\section{How long a dead leg takes to flush by diffusion}

A dead leg in an ultrapure water line exchanges solute with the main through its mouth. When the water in the leg is at rest, diffusion alone carries the solute out. This tutorial derives the fraction of the initial excess that remains after a given time, the slowest decay time, and the waiting time for a chosen purity.

\subsection{Premises and conventions}

The leg has length $L$ and a uniform cross-section $A$. The coordinate $x$ runs from the mouth, $x=0$, to the closed end, $x=L$. The derivation rests on five premises.

\begin{enumerate}
\item The water in the leg is at rest, and the concentration $c(x,t)$, in mass per volume, is uniform over each cross-section.
\item The solute obeys Fick's law with a constant diffusion coefficient $D$. The flux towards increasing $x$ is $j=-D\,\partial c/\partial x$.
\item No solute is produced or consumed in the water. The side walls and the closed end neither transmit, absorb nor release it.
\item For $t>0$ the flowing water holds the mouth at the constant concentration $c_{\mathrm f}$ of the main.
\item At $t=0$ the leg is filled uniformly at a concentration $c_0>c_{\mathrm f}$.
\end{enumerate}

The quantity to be flushed is the excess over the main, because the leg comes to equilibrium at $c_{\mathrm f}$ and not at zero. The scaled excess is
\begin{equation}
u(x,t)=\frac{c(x,t)-c_{\mathrm f}}{c_0-c_{\mathrm f}} .
\label{eq:u}
\end{equation}
The retained fraction is the excess mass in the leg divided by its initial value. The area $A$ cancels, which leaves the mean of $u$ over the length:
\begin{equation}
F(t)=\frac{A\int_0^L (c-c_{\mathrm f})\,dx}{A L\,(c_0-c_{\mathrm f})}
=\frac1L\int_0^L u(x,t)\,dx .
\label{eq:Fdef}
\end{equation}
If $c_{\mathrm f}=0$, this is the fraction of the solute itself that remains.

\subsection{From a mass balance to the boundary-value problem}

Consider the water between two positions $a<b$ in the leg. Its solute content changes through the fluxes at its two faces:
\begin{equation}
\frac{d}{dt}\int_a^b A\,c\,dx = A\,j(a,t)-A\,j(b,t)
=-A\int_a^b\frac{\partial j}{\partial x}\,dx .
\end{equation}
This holds for every choice of $a$ and $b$, so the integrands agree at each point. With Fick's law and constant $D$ this gives $\partial c/\partial t=D\,\partial^2c/\partial x^2$. Since $u$ differs from $c$ by a constant shift and a constant factor, it obeys the same equation:
\begin{equation}
\frac{\partial u}{\partial t}=D\,\frac{\partial^2 u}{\partial x^2},
\qquad 0<x<L,\quad t>0 .
\label{eq:pde}
\end{equation}
The fourth premise fixes $u$ at the mouth. The third makes the flux vanish at the closed end. The fifth sets the initial profile. Together they read
\begin{equation}
u(0,t)=0,\qquad \frac{\partial u}{\partial x}(L,t)=0,\qquad u(x,0)=1 .
\label{eq:bc}
\end{equation}
At the corner $x=0$, $t=0$ the boundary value and the initial value differ. The initial condition is therefore understood in the mean-square sense: $\int_0^L(u-1)^2dx\to0$ as $t\to0$.

\subsection{The decaying profiles}

Look first for products $u=X(x)\,T(t)$ that satisfy the diffusion equation and the two boundary conditions. Inserting the product into \eqref{eq:pde} and dividing by $D\,X\,T$ gives
\begin{equation}
\frac{1}{D\,T}\frac{dT}{dt}=\frac1X\frac{d^2X}{dx^2}=-\lambda .
\end{equation}
The left side depends on $t$ and the middle on $x$, so both equal a constant, written $-\lambda$.

The sign of $\lambda$ follows from the boundary conditions. Multiply $X''=-\lambda X$ by $X$ and integrate by parts:
\begin{equation}
\lambda\int_0^L X^2\,dx=-\bigl[X X'\bigr]_0^L+\int_0^L (X')^2\,dx
=\int_0^L (X')^2\,dx .
\end{equation}
The bracket vanishes because $X(0)=0$ and $X'(L)=0$. The last integral could be zero if $X$ were constant, but $X(0)=0$ would then make $X$ vanish everywhere. Hence $\lambda>0$ for every nonzero profile, and one may write $\lambda=k^2$ with $k>0$.

The solution of $X''=-k^2X$ with $X(0)=0$ is proportional to $\sin kx$. The condition at the closed end becomes $\cos kL=0$, which selects
\begin{equation}
k_n=\frac{(2n+1)\pi}{2L},\qquad n=0,1,2,\dots
\label{eq:kn}
\end{equation}
The time factor obeys $dT/dt=-Dk_n^2T$, so it is proportional to $\exp(-Dk_n^2t)$. Define
\begin{equation}
\tau=\frac{1}{Dk_0^2}=\frac{4L^2}{\pi^2D} .
\label{eq:tau}
\end{equation}
Then $Dk_n^2=(2n+1)^2/\tau$. The profile $n=0$ decays most slowly, with decay time $\tau$. The profile $n$ has the decay time $\tau/(2n+1)^2$.

\subsection{Fitting the initial filling}

The equation and its boundary conditions are linear and homogeneous, so sums of the products are candidates for the solution. The initial filling requires coefficients $b_n$ with
\begin{equation}
1=\sum_{n=0}^{\infty}b_n\sin k_nx,\qquad 0<x\le L .
\label{eq:one}
\end{equation}
To see that such an expansion exists, extend the constant function 1 to the interval $0<x<2L$. Its Fourier sine series there contains the functions $\sin(m\pi x/2L)$ with $m=1,2,\dots$. For even $m$ these functions are antisymmetric about $x=L$, so their coefficients vanish. Odd $m=2n+1$ gives the functions $\sin k_nx$. Dirichlet's theorem for piecewise smooth functions ensures convergence to 1 at every interior point, including $x=L$.

The coefficients follow from orthogonality. For $m\ne n$,
\begin{align}
\int_0^L\sin k_mx\,\sin k_nx\,dx
&=\frac12\int_0^L\bigl[\cos(k_m-k_n)x-\cos(k_m+k_n)x\bigr]dx\nonumber\\
&=\frac{\sin (m-n)\pi}{2(k_m-k_n)}-\frac{\sin (m+n+1)\pi}{2(k_m+k_n)}=0 .
\end{align}
For $m=n$ the first cosine equals 1 and the second integrates to zero, so the integral is $L/2$. Projecting the constant 1 on $\sin k_nx$ therefore gives
\begin{equation}
b_n=\frac2L\int_0^L\sin k_nx\,dx=\frac{2}{k_nL}\bigl(1-\cos k_nL\bigr)
=\frac{2}{k_nL}=\frac{4}{(2n+1)\pi} ,
\label{eq:bn}
\end{equation}
where $\cos k_nL=0$ was used. The scaled excess is
\begin{equation}
u(x,t)=\sum_{n=0}^{\infty}\frac{4}{(2n+1)\pi}\,
\sin\!\left[\frac{(2n+1)\pi x}{2L}\right]
e^{-(2n+1)^2t/\tau} .
\label{eq:usol}
\end{equation}

Three points complete the argument.

\textbf{Differentiation.} For $t\ge t_0>0$ the terms and their derivatives are bounded by powers of $2n+1$ times $\exp[-(2n+1)^2t_0/\tau]$. These bounds have a finite sum. The series may therefore be differentiated term by term, and it satisfies \eqref{eq:pde} and both boundary conditions.

\textbf{Initial value.} Parseval's theorem gives
\begin{equation}
\int_0^L(1-u)^2dx=\frac L2\sum_{n=0}^{\infty}b_n^2
\left[1-e^{-(2n+1)^2t/\tau}\right]^2 .
\end{equation}
Each term tends to zero as $t\to0$ and is bounded by $b_n^2$, whose sum is finite. The whole sum therefore tends to zero, as required.

\textbf{Uniqueness.} Let $w$ be the difference of two solutions. It satisfies the diffusion equation with the same homogeneous boundary conditions, so integration by parts gives
\begin{equation}
\frac{d}{dt}\,\frac12\int_0^Lw^2dx=D\int_0^Lw\,\frac{\partial^2w}{\partial x^2}\,dx
=-D\int_0^L\left(\frac{\partial w}{\partial x}\right)^2dx\le0 .
\end{equation}
The integral of $w^2$ starts from zero, cannot grow and cannot be negative. It remains zero, and the two solutions coincide.

\subsection{The retained fraction}

Insert \eqref{eq:usol} into \eqref{eq:Fdef}. For $t>0$ the series converges uniformly in $x$, so it may be integrated term by term. By \eqref{eq:bn}, the mean of $\sin k_nx$ over the leg is $1/(k_nL)$. Each term thus acquires the factor
\begin{equation}
\frac{b_n}{k_nL}=\frac{2}{(k_nL)^2}=\frac{8}{(2n+1)^2\pi^2} ,
\end{equation}
and the result is
\begin{equation}
\boxed{\;F(t)=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}
\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4L^2}\right],
\qquad \tau=\frac{4L^2}{\pi^2D}\;}
\label{eq:F}
\end{equation}

At $t=0$ the identity $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$ gives $F=1$, the full initial excess. Every term decreases with time, so $F$ falls steadily from 1 towards 0.

A balance at the mouth checks the factors. The mass leaving the leg per unit area and time is $-j(0,t)$, which by \eqref{eq:usol} equals
\begin{equation}
D\,\frac{\partial c}{\partial x}(0,t)
=\frac{2D(c_0-c_{\mathrm f})}{L}\sum_{n=0}^{\infty}e^{-(2n+1)^2t/\tau},
\qquad t>0 .
\label{eq:flux}
\end{equation}
The excess mass per unit area in the leg is $L(c_0-c_{\mathrm f})F$. Its rate of loss, from \eqref{eq:F}, is
\begin{equation}
-L(c_0-c_{\mathrm f})\frac{dF}{dt}
=\frac{8L(c_0-c_{\mathrm f})}{\pi^2\tau}\sum_{n=0}^{\infty}e^{-(2n+1)^2t/\tau} .
\end{equation}
Since $8L/(\pi^2\tau)=2D/L$, the two rates agree term by term. Equation \eqref{eq:flux} also gives the load that the leg places on the main during flushing.

\subsection{The waiting time for a chosen purity}

Let $t_f$ be the time at which the retained fraction equals a target $f$, with $0<f<8/\pi^2$. It exists and is unique because $F$ is continuous and falls steadily from 1 to 0. Keeping the slowest term of \eqref{eq:F} gives the estimate
\begin{equation}
t_1=\tau\ln\frac{8}{\pi^2f} .
\label{eq:t1}
\end{equation}

The error of this estimate can be bounded. Write $F_1(t)=(8/\pi^2)e^{-t/\tau}$ for the slowest term. In the remaining terms $(2n+1)^2\ge9$, and their coefficients add up to $1-8/\pi^2$. Hence
\begin{equation}
0<F(t)-F_1(t)\le\left(1-\frac{8}{\pi^2}\right)e^{-9t/\tau} .
\end{equation}
Define $\varepsilon$ by $F(t_f)=F_1(t_f)(1+\varepsilon)$. Division by $F_1(t_f)$ gives
\begin{equation}
0<\varepsilon\le\left(\frac{\pi^2}{8}-1\right)e^{-8t_f/\tau} .
\end{equation}
Solving $f=F_1(t_f)(1+\varepsilon)$ for the time gives $t_f=t_1+\tau\ln(1+\varepsilon)$, so $t_f>t_1$. Replacing $t_f$ by $t_1$ in the exponential therefore enlarges the bound. With $e^{-t_1/\tau}=\pi^2f/8$ and $\ln(1+\varepsilon)<\varepsilon$ it follows that
\begin{equation}
0<t_f-t_1<\tau\left(\frac{\pi^2}{8}-1\right)\left(\frac{\pi^2f}{8}\right)^{8} .
\label{eq:bound}
\end{equation}

Two design rules follow. First, $F$ depends on time through $Dt/L^2$, so halving the length of the leg divides the waiting time for a given $f$ by four. Second, by \eqref{eq:t1}, each further factor of ten in $f$ adds $\tau\ln10$ to the estimate $t_1$.

\subsection{What a sensor at the closed end sees}

The retained fraction describes the mean concentration in the leg. A sensor mounted flush with the closed end samples $u(L,t)$. Since $\sin k_nL=(-1)^n$, equation \eqref{eq:usol} gives
\begin{equation}
u(L,t)=\sum_{n=0}^{\infty}\frac{4(-1)^n}{(2n+1)\pi}\,e^{-(2n+1)^2t/\tau} .
\label{eq:end}
\end{equation}
The terms alternate in sign and their magnitudes decrease with $n$. The sum therefore lies between its first two partial sums:
\begin{equation}
\frac4\pi e^{-t/\tau}\left(1-\frac13e^{-8t/\tau}\right)<u(L,t)<\frac4\pi e^{-t/\tau},
\qquad t>0 .
\end{equation}
The upper bound falls to $f$ at
\begin{equation}
t_{\mathrm e}=\tau\ln\frac{4}{\pi f}=t_1+\tau\ln\frac{\pi}{2}
\label{eq:te}
\end{equation}
and continues to fall afterwards. From $t_{\mathrm e}$ onwards the scaled excess at the closed end is therefore below $f$. The waiting time for the end exceeds the estimate for the mean by $\tau\ln(\pi/2)$.

Scaled time $t/\tau$ runs along the horizontal axis of the figure, which shows the retained fraction $F$ and the scaled excess $u(L,t)$ at the closed end, each with its slowest term alone; in this scaling the curves hold for every $L$ and $D$. The mean starts to fall at once, while the closed end at first stays near its initial value. Both then merge with their slowest terms, which are parallel straight lines on the logarithmic scale, separated in time by $\tau\ln(\pi/2)$.

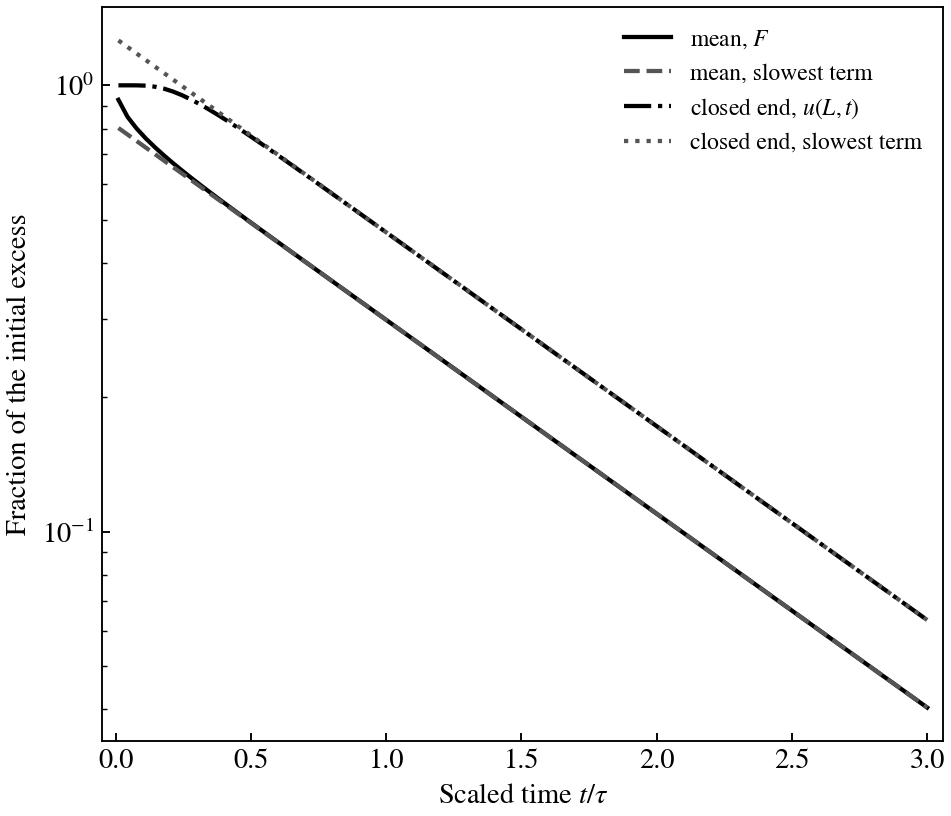

\subsection{Numerical illustration: dissolved oxygen in a sensor port}

A sensor port of length 2 cm opens to a main that carries water with 0.001 g/m$^3$ of dissolved oxygen. The port is initially filled with water at 1 g/m$^3$. The task is to find when its mean concentration has fallen to 0.005 g/m$^3$. The model takes an assumed diffusion coefficient of 0.002 mm$^2$/s and a sensor face that consumes no oxygen, as the third premise requires.

The target must first be expressed as a fraction of the initial excess:
\begin{equation}
f=\frac{c_{\mathrm{target}}-c_{\mathrm f}}{c_0-c_{\mathrm f}} .
\end{equation}
This gives $f=$ 0.00400. The slowest decay time from \eqref{eq:tau} is 22.5 h, and \eqref{eq:t1} then gives a flushing time of 120 h for the mean. By \eqref{eq:bound}, the full series changes this time by less than 1 s.

If the sensor at the closed end must itself meet the same target, \eqref{eq:te} adds 10.2 h. The waiting time for the reading in this model port is then 130 h.